## Slip-free furnace ramp: a wrong attempt and its repair

**Wrong attempt: premises.** This attempt reaches a wrong shortest time, (3), for heating a (001) wafer of radius $R$ from $T_0$ to $T_f$. The wafer is a thin, free, elastically isotropic disc heated through its rim, with constant thermal diffusivity $\kappa$, expansion coefficient $\alpha$ and Young's modulus $E$. It slips when the resolved shear on a $\{111\}\langle110\rangle$ system exceeds $\tau(T)=Ce^{Q/kT}$, with positive constants $C$, $Q$ and Boltzmann's constant $k$.

**On the stress.** When the mean temperature $T$ rises at the rate $\dot T$, the quasi-steady solution of the heat equation is

$$T+\delta\left(\frac{2r^2}{R^2}-1\right),\qquad \delta=\frac{\dot TR^2}{8\kappa}.$$

We assume $\delta\ll kT^2/Q$, so that $\tau$ changes little across the wafer and during the time $R^2/8\kappa$. Equilibrium, compatibility and a free rim give, with tension positive,

$$\sigma_r=\frac{\alpha E\delta}{2}\left(1-\frac{r^2}{R^2}\right),\qquad \sigma_\theta=\frac{\alpha E\delta}{2}\left(1-\frac{3r^2}{R^2}\right).$$

**On the coefficient.** The rim carries the uniaxial stress $-\alpha E\delta$. For a tangent at angle $\varphi$ to [100], the Schmid factors are, up to sign, $(\cos\varphi\pm\sin\varphi)\cos\varphi/\sqrt6$, $(\cos\varphi\pm\sin\varphi)\sin\varphi/\sqrt6$ and $\cos2\varphi/\sqrt6$. Their maximum, reached at $\varphi=\pi/8$, is $m=(1+\sqrt2)/(2\sqrt6)$. Each resolved shear is linear in $r^2$ along a radius, and the central value $\alpha E\delta/(2\sqrt6)$ is smaller, so the rim decides. Setting $m\alpha E\delta=\tau$ gives the ramp limit

$$b(T)=\frac8m\,\frac{\kappa\,\tau(T)}{\alpha ER^2},\tag{1}$$

with $8/m$ = 16.2.

**The wrong answer.** "The wafer is weakest at $T_f$, so the fastest ramp is

$$\dot T=b_f\equiv b(T_f),\tag{2}$$

and the shortest time is

$$t_{\rm wrong}=(T_f-T_0)/b_f.\text{''}\tag{3}$$

Take a model silicon wafer of diameter 450 mm, heated from 800 °C to 1050 °C. Hold $\alpha$ at the compiled 2.6 ppm/K (Kaye and Laby, 293 K), and assume $\kappa$ = 0.1 cm²/s, $E$ = 150 GPa, $Q$ = 1 eV and $\tau(T_f)$ = 0.5 MPa. The model gives $b_f$ = 14.8 K/h and the wrong minimum of 16.9 h.

**The symptom.** Along (2), the peak shear divided by its limit is $b_f/b(T)$, merely 0.13 at $T_0$. Wherever this ratio is below one, the rate can be raised without slip, so (3) is no minimum.

**The faulty line.** Line (2) gives the fastest *constant* rate. The slip condition is $\dot T\le b(T)$ at each temperature separately.

**The mended derivation.** Since $dt\ge dT/b(T)$, the fastest ramp follows $\dot T=b(T)$ and slows as the wafer heats. With $u=Q/kT$, we have $b=b_fe^{u-u_f}$ and $dT=-Q\,du/(ku^2)$, so

$$t_{\min}=\int_{T_0}^{T_f}\frac{dT}{b(T)}=\frac{Q}{kb_f}\int_{u_f}^{u_0}\frac{e^{u_f-u}}{u^2}\,du.\tag{4}$$

For $u_f\gg1$ and $u_0-u_f\gg1$, the exponential confines the integral to $u-u_f$ of order one. Replacing $u^2$ by $u_f^2$ and $u_0$ by infinity gives

$$t_{\min}\approx\frac{kT_f^2}{Q\,b_f}.\tag{5}$$

Both replacements enlarge the integral, so (5) is also an upper bound on (4). The interval that belongs over $b_f$ in this limit is $kT_f^2/Q$, not $T_f-T_0$.

**The size of the error.** In the model, $u_f$ = 8.77 and $u_0-u_f$ = 2.04, and the ratio $\delta Q/kT^2$ falls from 0.20 to 0.017 along the mended ramp. Equation (4) gives **7.69 h**, below the bound (5) of 10.2 h. The wrong answer is 9.21 h too long, a factor of **2.20**. Since $b_f$ cancels, this factor depends on $Q$, $T_0$ and $T_f$ alone.

The mended ramp gains most of its lead while the wafer is cool and strong: it starts at 114 K/h and slows to the slope of the wrong ramp, 14.8 K/h, only on reaching $T_f$. The curves show the mean temperature of the model wafer against time for both ramps, each starting at 800 °C and held at 1050 °C once it arrives there.

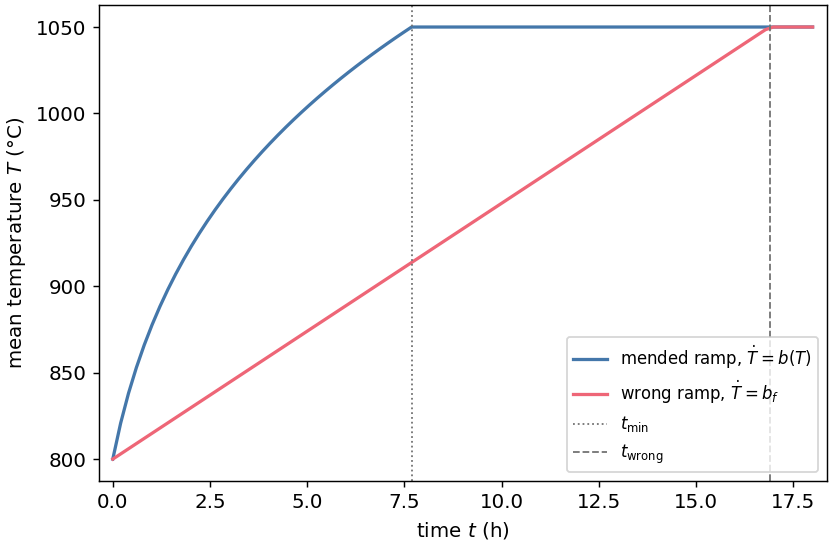

